# Decentred outer well of a moving exciton in Cu₂O

## Problem

I model an exciton in Cu₂O as an electron (charge $-e$, mass $m_e$) and a hole (charge $+e$, mass $m_h$) with isotropic parabolic bands, no spin terms and a screened Coulomb attraction. A uniform field $\mathbf B=B\hat{\mathbf z}$ acts on both, and the pseudomomentum $\mathbf K=K\hat{\mathbf x}$ is perpendicular to it.

Data:

- static dielectric constant $\varepsilon$ = 7.5 (compiled value, Kavoulakis 1997)
- assumed masses $m_e$ = 1.0 $m_0$ and $m_h$ = 0.6 $m_0$, with $m_0$ the free-electron mass
- field $B$ = 10 T
- pseudomomentum $K/\hbar$ = 1.0 nm⁻¹

Wanted: (a) the potential for the relative motion; (b) the smallest $K$ that gives an outer well at this field; (c) the position and energy of the well minimum and of the saddle, and the centre-of-mass velocity at the minimum. Since the masses are assumed, the results belong to the model.

## Solution

**Conventions.** SI units, $e>0$, $B>0$, $\mathbf r=\mathbf r_e-\mathbf r_h$, $M=m_e+m_h$, $\mu=m_em_h/M$, and $C=e^2/(4\pi\varepsilon_0\varepsilon)$. The centre of mass is $\mathbf R$, and $\mathbf P$ and $\mathbf p$ are the canonical momenta of $\mathbf R$ and $\mathbf r$. The gauge is $\mathbf A(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$.

**(a) Separation.** The kinetic momenta $\boldsymbol\pi_j=\mathbf p_j-q_j\mathbf A(\mathbf r_j)$ obey $\dot{\boldsymbol\pi}_j=q_j\mathbf v_j\times\mathbf B+\mathbf F_j$. The internal forces $\mathbf F_j$ cancel in the sum, so the conserved vector is

$$\mathbf K=\sum_j(\boldsymbol\pi_j+q_j\mathbf B\times\mathbf r_j)=M\dot{\mathbf R}-e\mathbf B\times\mathbf r=\mathbf P-\tfrac e2\mathbf B\times\mathbf r .$$

Its components commute because the total charge is zero. I can therefore fix all three with

$$\Psi=\exp\!\left[\tfrac{i}{\hbar}\left(\mathbf K+\tfrac e2\mathbf B\times\mathbf r\right)\cdot\mathbf R\right]\varphi(\mathbf r).$$

The relative kinetic momentum is

$$\mu\dot{\mathbf r}=\mathbf p+\frac e2\mathbf B\times\mathbf R+\frac e2\,\frac{m_h-m_e}{M}\,\mathbf B\times\mathbf r .$$

Acting on the phase factor, $\mathbf p$ gives $-\tfrac e2\mathbf B\times\mathbf R$, which removes the $\mathbf R$ term. What remains for $\varphi$ is

$$H_K=\frac1{2\mu}\left[\mathbf p+\frac e2\,\frac{m_h-m_e}{M}\,\mathbf B\times\mathbf r\right]^2+U(\mathbf r),$$

$$U(\mathbf r)=\frac{(\mathbf K+e\mathbf B\times\mathbf r)^2}{2M}-\frac Cr .$$

Expanding the square produces the motional Stark term $(e/M)(\mathbf K\times\mathbf B)\cdot\mathbf r$. With $\mathbf r=\mathbf r_h-\mathbf r_e$ instead, the sign in front of $e\mathbf B\times\mathbf r$ would be reversed.

**(b) Threshold.** For my geometry

$$U=\frac{(K-eBy)^2+e^2B^2x^2}{2M}-\frac Cr .$$

The conditions $\partial_xU=0$ and $\partial_zU=0$ force $x=z=0$. For $y<0$ the slope $\partial_yU$ is negative, so stationary points need $y>0$. With $y=sK/(eB)$, the condition $\partial_yU=0$ becomes

$$s^2(1-s)=\lambda,\qquad \lambda=\frac{MCeB}{K^3}.$$

The left side peaks at $s=2/3$ with value $4/27$. Two stationary points with $y>0$ exist when

$$K^3>\frac{27}{4}\,MCeB .$$

In atomic units with $\varepsilon=1$ and $B$ written as $\gamma$, this reads $K^3>\tfrac{27}{4}M\gamma$.

At 10 T the threshold is $K_c/\hbar$ = 0.745 nm⁻¹. The given 1.0 nm⁻¹ exceeds it, so the outer well exists. At this fixed $K$ the well persists for fields below $K^3/(\tfrac{27}{4}MCe)$ = 24.2 T.

**(c) Minimum and saddle.** Here $\lambda$ = 0.0612. Substituting $s=\tfrac13+\tfrac23\cos\phi$ turns the cubic into $\cos3\phi=1-\tfrac{27}{2}\lambda$. With $\theta=\arccos(1-\tfrac{27}{2}\lambda)$, the positive roots are

$$s_0=\tfrac13+\tfrac23\cos\tfrac\theta3,\qquad s_s=\tfrac13+\tfrac23\cos\tfrac{\theta-2\pi}{3}.$$

At a stationary point

$$\partial_y^2U=\frac{e^2B^2}{M}\,\frac{3s-2}{s},$$

while the curvatures along $x$ and $z$ are positive. Thus $s_0>2/3$ is a minimum and $s_s<2/3$ is a saddle. Eliminating $C$ with the cubic gives their energies:

$$U=\frac{K^2}{2M}(1-s)(1-3s).$$

The length scale is $K/(eB)$ = 65.8 nm and the energy scale is $K^2/(2M)$ = 23.8 meV.

| Point | $s$ | $y$ (nm) | $U$ (meV) |
|---|---|---|---|
| outer minimum | 0.929 | 61.2 | −3.02 |
| saddle | 0.295 | 19.4 | 1.95 |

On the plane $y=y_s$ the saddle is the lowest point of $U$, and every path from the outer minimum to the Coulomb centre crosses that plane. The inward barrier is therefore $U_s-U_0$ = 4.97 meV. Escape along $\mathbf B$ at $y=K/(eB)$ leads to $U\to0$ and costs $-U_0$ = 3.02 meV, less than the inward barrier.

A barrier separates the outer well from the Coulomb centre in the curve for $K/\hbar$ = 1.0 nm⁻¹, whereas the curve for the threshold value $K=K_c$ only levels off at one point and has no well. Both curves show $U$ along the $y$ axis ($x=z=0$) at $B$ = 10 T, with the same masses and dielectric constant. The vertical lines mark the saddle and the minimum for the given $K$.

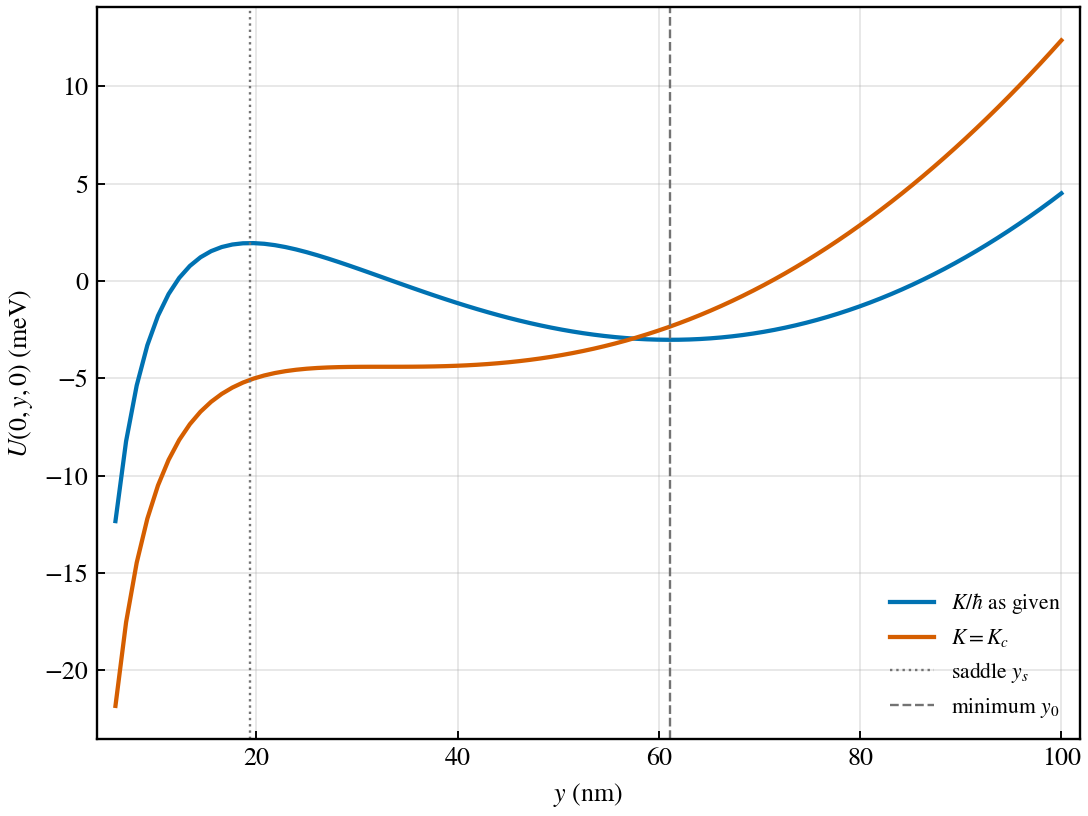

For a classical pair at rest relative to each other at the minimum, $M\dot{\mathbf R}=\mathbf K+e\mathbf B\times\mathbf r$ gives a velocity along $\mathbf K$:

$$\dot X=\frac{K(1-s_0)}{M}=\frac{C}{eBy_0^2}.$$

Its value is 5.13 km/s, against $K/M$ = 72.4 km/s. The difference is the share of $\mathbf K$ carried by the electron–hole separation.